\section*{Poole--Frenkel and Schottky lowering in a two-site model}

\subsection*{Problem}

An electron escapes over a barrier into a dielectric that carries a uniform electric field of magnitude $F$. In the Poole--Frenkel (PF) case it leaves a trap that is neutral when filled. In the Schottky (S) case it leaves a plane metal electrode.

\begin{enumerate}
\item[(a)] Derive the potential energy of the electron along the escape direction in both cases.
\item[(b)] Restrict the escape path to two sites, at distances $a$ and $2a$ from the source. Find both barrier lowerings in closed form, and the fields at which their ratio is exactly 2.
\item[(c)] Show that one site cannot give this ratio over an interval of fields, and that the positions of the two sites must be in the ratio $1:2$.
\item[(d)] Solve the problem for a continuous coordinate and compare it with the two-site model.
\item[(e)] Extend the result to paths in three dimensions and to a trap of arbitrary positive charge.
\item[(f)] Evaluate the lowerings for a model of a Si$_3$N$_4$ charge-trap layer at $F=$ 3 MV/cm.
\item[(g)] Find the factors by which this field raises the two emission rates at $T=$ 300 K.
\end{enumerate}

\subsection*{Premises and conventions}

SI units are used, and $q>0$ is the elementary charge. All energies, including the lowerings, are energies of the electron. The $x$ axis points along the force that the applied field exerts on the electron, which is opposite to the field vector. The field therefore contributes $-qFx$ to the potential energy.

The dielectric is a linear, isotropic, homogeneous continuum of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Both $\varepsilon$ and $F$ are the same in the two cases unless stated otherwise. The trap is a fixed point centre at the origin of an unbounded dielectric. The electrode is an ideal conductor filling $x<0$, whose induced charge follows the electron without delay. No other charges perturb the uniform field.

The zero of energy is the conduction-band edge at $x=0$ with the Coulomb attraction left out. The electron starts from a level $-E_0$, the trap level or the Fermi level of the electrode, which is taken to be independent of $F$. At zero field the barrier for escape to infinity is then $E_0$.

Escape is treated as classical passage over the highest point of the potential energy $U$ along the path. The barrier is
\begin{equation}
E_b=E_0+\max U ,
\label{eq:barrier}
\end{equation}
so the lowering, measured from $E_0$, is $-\max U$. The treatment covers fields for which $E_b>0$.

\subsection*{Solution (a): the two potential energies}

A trap that is neutral when filled has charge $+q$ once the electron has left. The electron is attracted by this charge and pulled away by the field:
\begin{equation}
U_{\mathrm{PF}}(x)=-\frac{C}{x}-qFx ,
\qquad C=\frac{q^2}{4\pi\varepsilon},
\qquad x>0 .
\label{eq:UPF}
\end{equation}

At the electrode, the method of images keeps the plane $x=0$ an equipotential by placing a charge $+q$ at $-x$. The electron and its image are $2x$ apart, so the attraction has magnitude $C/(2x)^2$. The image energy is minus the work needed to remove the electron to infinity against this force:
\begin{equation}
U_{\mathrm{S}}(x)=-\int_x^\infty\frac{C}{(2s)^2}\,ds-qFx
=-\frac{C}{4x}-qFx .
\label{eq:US}
\end{equation}

The Coulomb term is four times weaker than that of the trap. One factor of 2 comes from the doubled distance. The other arises because the image moves with the electron, which makes the energy half of the value $-C/(2x)$ for two independent charges at that separation. Equations \eqref{eq:UPF} and \eqref{eq:US} give the scaling identity
\begin{equation}
U_{\mathrm{PF}}(2x)=-\frac{C}{2x}-2qFx=2\,U_{\mathrm{S}}(x),
\label{eq:scale}
\end{equation}
valid at every $x>0$ and every field.

\subsection*{Solution (b): the two-site model}

The electron passes from its initial level to the site at $a$, then to the site at $2a$, and is counted as free thereafter. The same two sites serve for the trap and for the electrode. Define an energy unit, a field unit and a reduced field by
\begin{equation}
w=\frac{C}{4a},\qquad
F_a=\frac{C}{4qa^2},\qquad
f=\frac{F}{F_a},
\label{eq:units}
\end{equation}
so that $qFa=wf$. The four site energies are
\begin{equation}
\begin{aligned}
U_{\mathrm{S}}(a)&=-w(1+f), &\qquad U_{\mathrm{S}}(2a)&=-w\left(\tfrac12+2f\right),\\
U_{\mathrm{PF}}(a)&=-w(4+f), &\qquad U_{\mathrm{PF}}(2a)&=-w(2+2f).
\end{aligned}
\label{eq:sites}
\end{equation}
By \eqref{eq:barrier} the higher site sets the barrier. Writing $D$ for a lowering in the two-site model,
\begin{equation}
D_{\mathrm{S}}=w\min\left(1+f,\ \tfrac12+2f\right),\qquad
D_{\mathrm{PF}}=w\min\left(4+f,\ 2+2f\right).
\label{eq:D}
\end{equation}

For the electrode the inner site is the top of the barrier when $1+f\le\tfrac12+2f$, that is, for $f\ge\tfrac12$. For the trap the outer site is the top when $2+2f\le4+f$, that is, for $f\le2$. Both conditions hold in a window whose ends differ by a factor of 4 in field, and there
\begin{equation}
\boxed{\,D_{\mathrm{S}}=w(1+f),\qquad
D_{\mathrm{PF}}=2w(1+f)=2D_{\mathrm{S}},\qquad
\tfrac12\le f\le2 .\,}
\label{eq:window}
\end{equation}
This is the identity \eqref{eq:scale} at $x=a$: within the window the two barrier tops occupy a pair of sites related by the scaling.

Below the window both tops lie on the outer site, and above it both lie on the inner site. The ratio is then
\begin{equation}
\frac{D_{\mathrm{PF}}}{D_{\mathrm{S}}}=
\begin{cases}
2+\dfrac{2(1-2f)}{1+4f}>2, & 0\le f<\tfrac12,\\[2ex]
2-\dfrac{f-2}{1+f}<2, & f>2 .
\end{cases}
\label{eq:outside}
\end{equation}
The window in \eqref{eq:window} is therefore the complete set of fields at which the two-site ratio equals 2.

\subsection*{Solution (c): two sites are the minimum}

Consider models that sample \eqref{eq:UPF} and \eqref{eq:US} on a common set of fixed sites. With a single site, at any distance $a$, both tops lie on that site. By \eqref{eq:sites} the ratio of the lowerings is $(4+f)/(1+f)$, which equals 2 at $f=2$ and at no other field. One site thus cannot give the ratio over an interval.

Now let the top of the electrode barrier lie at $x_1$ and that of the trap barrier at $x_2$. A ratio of 2 requires
\begin{equation}
\frac{C}{x_2}+qFx_2=\frac{C}{2x_1}+2qFx_1 .
\end{equation}
If this holds over an interval of $F$, the coefficients of $F$ must agree, so $x_2=2x_1$. The constant terms then agree as well. The model of part (b) is the smallest of this class, and its one free parameter is the length $a$.

\subsection*{Solution (d): the continuous coordinate}

Both potential energies have the form $U=-A/x-qFx$, with $A=C$ for the trap and $A=C/4$ for the electrode. For $F>0$, completing the square gives
\begin{equation}
U(x)=-2\sqrt{AqF}-\left(\sqrt{\frac{A}{x}}-\sqrt{qFx}\right)^{2}.
\label{eq:square}
\end{equation}
The maximum lies where the bracket vanishes. Its position $x_m$ and the continuum lowering $\Delta=-U(x_m)$ are
\begin{equation}
x_m=\sqrt{\frac{A}{qF}},\qquad \Delta=2\sqrt{AqF}.
\label{eq:general}
\end{equation}
Inserting the two values of $A$ gives $x_{\mathrm{PF}}=\sqrt{q/(4\pi\varepsilon F)}=2x_{\mathrm{S}}$ and the general one-dimensional statement
\begin{equation}
\boxed{\,\Delta_{\mathrm{PF}}=\sqrt{\frac{q^3F}{\pi\varepsilon}},\qquad
\Delta_{\mathrm{S}}=\sqrt{\frac{q^3F}{4\pi\varepsilon}},\qquad
\Delta_{\mathrm{PF}}=2\Delta_{\mathrm{S}} .\,}
\label{eq:result}
\end{equation}
The factor 2 is the square root of the ratio 4 of the Coulomb coefficients. The premise $E_b>0$ restricts the trap formula to
\begin{equation}
F<F_{\max}=\frac{\pi\varepsilon E_0^2}{q^3}.
\label{eq:Fmax}
\end{equation}

In the units \eqref{eq:units} the continuum solution reads
\begin{equation}
x_{\mathrm{S}}=\frac{a}{\sqrt f},\qquad
x_{\mathrm{PF}}=\frac{2a}{\sqrt f},\qquad
\Delta_{\mathrm{S}}=2w\sqrt f,\qquad
\Delta_{\mathrm{PF}}=4w\sqrt f .
\end{equation}
Dividing \eqref{eq:window} by these lowerings gives, within the window,
\begin{equation}
\frac{D_{\mathrm{S}}}{\Delta_{\mathrm{S}}}
=\frac{D_{\mathrm{PF}}}{\Delta_{\mathrm{PF}}}
=\frac{1+f}{2\sqrt f}
=1+\frac{\left(1-\sqrt f\right)^2}{2\sqrt f}.
\label{eq:compare}
\end{equation}

The two-site model exceeds both continuum lowerings by the same factor, which cancels in their ratio. At $f=1$ the factor is 1, because the two sites coincide with the two continuum maxima. Its derivative with respect to $f$ is $(f-1)/(4f^{3/2})$, so it is largest at the ends of the window. At both ends it equals $3/(2\sqrt2)$, an excess of 6.07 per cent.

The two descriptions differ in their dependence on the field: $D$ is linear in $F$ within the window, whereas $\Delta$ grows as $\sqrt F$. The line $w(1+f)$ is the tangent to $2w\sqrt f$ at $f=1$. Minimising $D_{\mathrm{S}}=C/(4a)+qFa$ over $a$ at fixed field gives $a=x_{\mathrm{S}}$ and $D_{\mathrm{S}}=\Delta_{\mathrm{S}}$. The square-root law is thus the lower envelope of the straight lines of all two-site models.

\subsection*{Solution (e): three dimensions and general charge}

At distance $r$ from the trap and at angle $\theta$ to the $x$ axis,
\begin{equation}
U_{\mathrm{PF}}(r,\theta)=-\frac{C}{r}-qFr\cos\theta .
\end{equation}
Along a straight ray with $\theta<\pi/2$, equation \eqref{eq:general} applies with $F$ replaced by $F\cos\theta$, and the lowering is $\Delta_{\mathrm{PF}}\sqrt{\cos\theta}$. Along a ray with $\theta\ge\pi/2$ the energy rises monotonically to zero or beyond, and there is no lowering.

Any escape path, straight or curved, crosses the sphere $r=x_{\mathrm{PF}}$. On this sphere
\begin{equation}
U_{\mathrm{PF}}(x_{\mathrm{PF}},\theta)
=-\tfrac12\Delta_{\mathrm{PF}}\,(1+\cos\theta)\ge-\Delta_{\mathrm{PF}} .
\end{equation}
No path has a lower barrier than the one along the axis, so the one-dimensional value is the largest lowering available to the trapped electron. At the electrode the energy depends on $x$ alone, and every escape path crosses the plane $x=x_{\mathrm{S}}$. Equation \eqref{eq:result} therefore compares the lowest barriers of the two three-dimensional problems.

If the empty trap has charge $Zq$ with $Z>0$, then $A=ZC$. Allowing also for separate fields and permittivities, \eqref{eq:general} gives
\begin{equation}
\frac{\Delta_{\mathrm{PF}}}{\Delta_{\mathrm{S}}}
=2\sqrt{Z\,\frac{F_{\mathrm{PF}}}{F_{\mathrm{S}}}\,
\frac{\varepsilon_{\mathrm{S}}}{\varepsilon_{\mathrm{PF}}}} .
\end{equation}
At equal field and permittivity the ratio is 2 if and only if $Z=1$, which is the condition that the trap be neutral when filled.

\subsection*{Solution (f): numbers for the charge-trap layer}

The nitride layer is represented by a model dielectric with three assumed parameters: $\varepsilon_r=$ 4, $a=$ 0.5 nm, and $E_0=$ 1.2 eV for both the trap and the electrode. The results below belong to this model and are not measured properties of Si$_3$N$_4$.

The Coulomb coefficient is $C=$ 0.360 eV\,nm. Equation \eqref{eq:units} gives $w=$ 0.180 eV and $F_a=$ 3.60 MV/cm, so the window extends from 1.80 to 7.20 MV/cm. The field of 3 MV/cm corresponds to $f=$ 0.833 and lies inside it. Equations \eqref{eq:sites}, \eqref{eq:D} and \eqref{eq:general} give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Electrode (S) & Trap (PF)\\
\hline
$U(a)$ (eV) & $-0.330$ & $-0.870$\\
$U(2a)$ (eV) & $-0.390$ & $-0.660$\\
Two-site lowering $D$ (eV) & 0.330 & 0.660\\
Continuum lowering $\Delta$ (eV) & 0.329 & 0.657\\
Continuum maximum $x_m$ (nm) & 0.548 & 1.095\\
Remaining barrier $E_0-\Delta$ (eV) & 0.871 & 0.543\\
\hline
\end{tabular}
\end{center}

The inner site is the higher one for the electrode, and the outer site is the higher one for the trap. By \eqref{eq:compare} each two-site lowering exceeds its continuum value by 0.42 per cent. The field is below $F_{\max}=$ 10.0 MV/cm, so both barriers are positive.

With the sites held fixed, other fields give the following values, with the lowerings in eV:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$F$ (MV/cm) & $f$ & $D_{\mathrm{S}}$ & $D_{\mathrm{PF}}$ & $D_{\mathrm{PF}}/D_{\mathrm{S}}$ & $\Delta_{\mathrm{S}}$ & $\Delta_{\mathrm{PF}}$\\
\hline
1 & 0.278 & 0.190 & 0.460 & 2.42 & 0.190 & 0.379\\
2 & 0.556 & 0.280 & 0.560 & 2 & 0.268 & 0.537\\
6 & 1.67 & 0.480 & 0.960 & 2 & 0.465 & 0.930\\
9 & 2.50 & 0.630 & 1.170 & 1.86 & 0.569 & 1.138\\
\hline
\end{tabular}
\end{center}

The two middle rows lie inside the window and have a two-site ratio of 2. The first and last rows lie outside it and follow \eqref{eq:outside}. The continuum ratio is 2 in every row, because the two maxima move with the field and keep the relation $x_{\mathrm{PF}}=2x_{\mathrm{S}}$.

The plot below shows the four lowerings against the field for $\varepsilon_r=$ 4 and $a=$ 0.5 nm. Each two-site lowering has a kink where the top of the barrier passes from the outer to the inner site, at 1.80 MV/cm for the electrode and at 7.20 MV/cm for the trap, and these kinks bound the window in which $D_{\mathrm{PF}}=2D_{\mathrm{S}}$. Within it the straight segments touch the continuum curves at $F_a=$ 3.60 MV/cm and exceed them by at most 6.07 per cent.

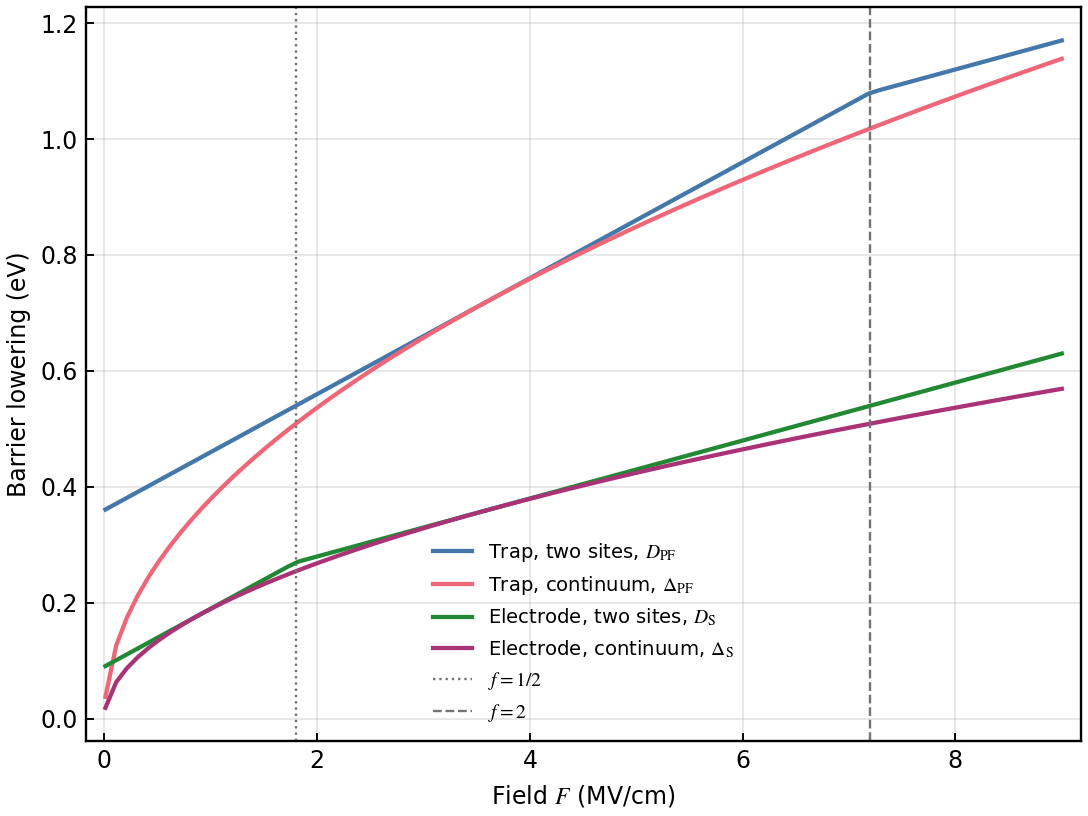

\subsection*{Solution (g): emission rates}

Take each one-dimensional rate to have the Arrhenius form $\Gamma=\Gamma_0\exp(-E_b/k_BT)$, where $k_B$ is the Boltzmann constant and the prefactor $\Gamma_0$ is independent of the field. In the continuum model the field multiplies the rate by
\begin{equation}
G=\frac{\Gamma(F)}{\Gamma(0)}=\exp\left(\frac{\Delta}{k_BT}\right),
\qquad\text{so that}\qquad
G_{\mathrm{PF}}=G_{\mathrm{S}}^{\,2}.
\end{equation}
Both $\Gamma_0$ and $E_0$ cancel from $G$, so this relation also holds when they differ between the trap and the electrode.

At 300 K and 3 MV/cm, $\log_{10}G_{\mathrm{S}}=$ 5.52 and $\log_{10}G_{\mathrm{PF}}=$ 11.04. Using $D_{\mathrm{PF}}$ in place of $\Delta_{\mathrm{PF}}$ would multiply the trap rate by $\exp[(D_{\mathrm{PF}}-\Delta_{\mathrm{PF}})/k_BT]=$ 1.11.

By \eqref{eq:result}, $\ln G$ is linear in $\sqrt F$, with slopes
\begin{equation}
\frac{d\ln G_{\mathrm{PF}}}{d\sqrt F}
=\frac{1}{k_BT}\sqrt{\frac{q^3}{\pi\varepsilon}}
=2\,\frac{d\ln G_{\mathrm{S}}}{d\sqrt F}.
\end{equation}
At equal permittivity and temperature the slope for the trap is twice that for the electrode. Equivalently, a trap in a dielectric of permittivity $\varepsilon$ has the same slope as an electrode facing a dielectric of permittivity $\varepsilon/4$.